Error scan finished for the force on one ion in my one-dimensional model crystal (four electrons, made-up round parameters). The force comes from self-consistent energies at $+h$ and $-h$, divided by $2h$. Random leftover convergence errors in the energies give a noise term $N\propto 1/h$; the curve's departure from a parabola gives a truncation term $T\propto h^2$. Can I get away with just one of them?

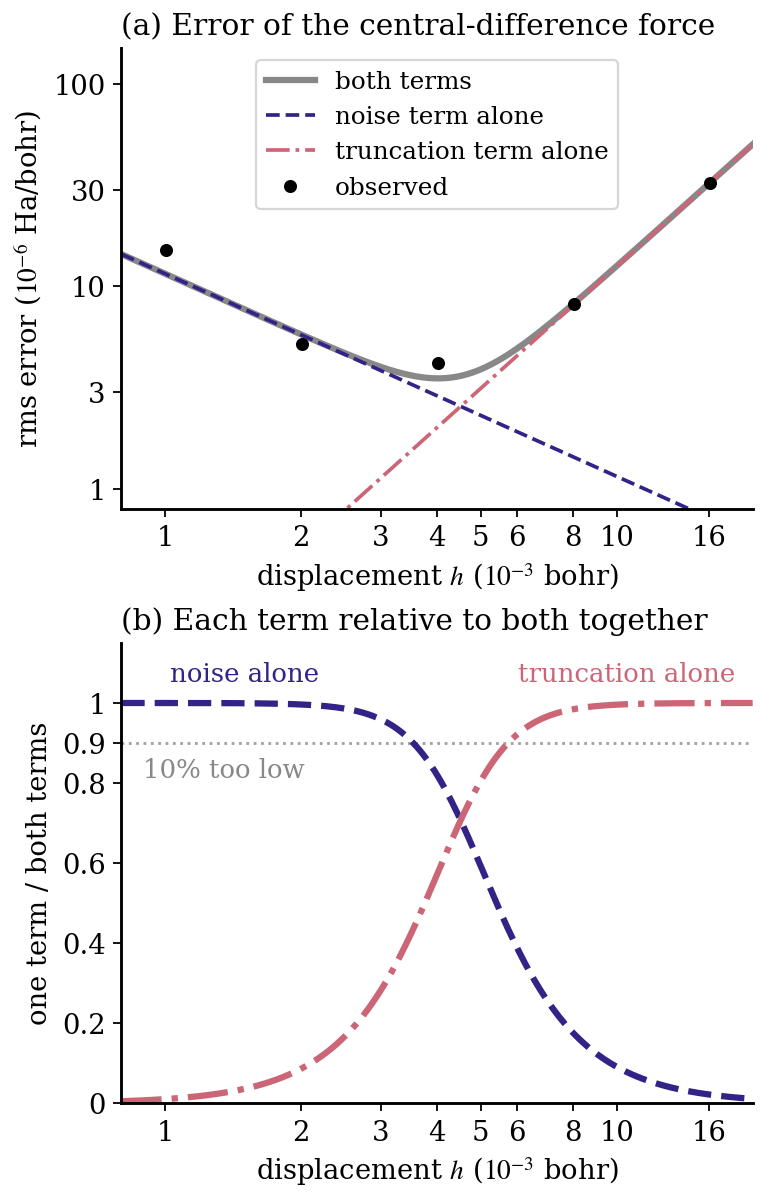

In (b), each coloured curve stays above the dotted line until quite close to the crossing. The stretch where both are below it is surprisingly narrow.

Maybe it's the way the terms add. Truncation shifts every run by the same amount, while the noise in the energy difference averages to zero. So when I square the error and average over runs, the cross term vanishes, and the rms total is $\sqrt{N^2+T^2}$. Suppose I drop a term half as big as the one I keep:

$$\frac{1}{\sqrt{1+0.5^2}}=0.89$$

Half the size, yet only 11% lost. That is practically the dotted line.

Now the width. $T/N$ grows as $h^3$, so going from $T/N=\tfrac12$ to $T/N=2$ takes a factor $4^{1/3}\approx1.6$ in $h$. Half of that stretch (on the log axis) lies on each side of the crossing, a factor 1.26 each way. I read the crossing at about 4.5:

$$4.5/1.26\approx3.6,\qquad 4.5\times1.26\approx5.7$$

Both match where the curves cut the dotted line. So, in units of $10^{-3}$ bohr and within about 10% of the two-term formula:

- **0.8 to 3.6:** noise alone
- **3.6 to 5.7:** keep both
- **5.7 to 20:** truncation alone

The outer limits are just the ends of the plot.

Now find the one black dot in (a) that falls in the middle range. It's the displacement I'd pick for the real test, so for that job I need the square root after all.

Note for the left side: the first dot sits about 30% above the grey curve. There, the noise estimate limits me more than the dropped term does. It came from only sixty runs, and other sets of sixty shift it noticeably.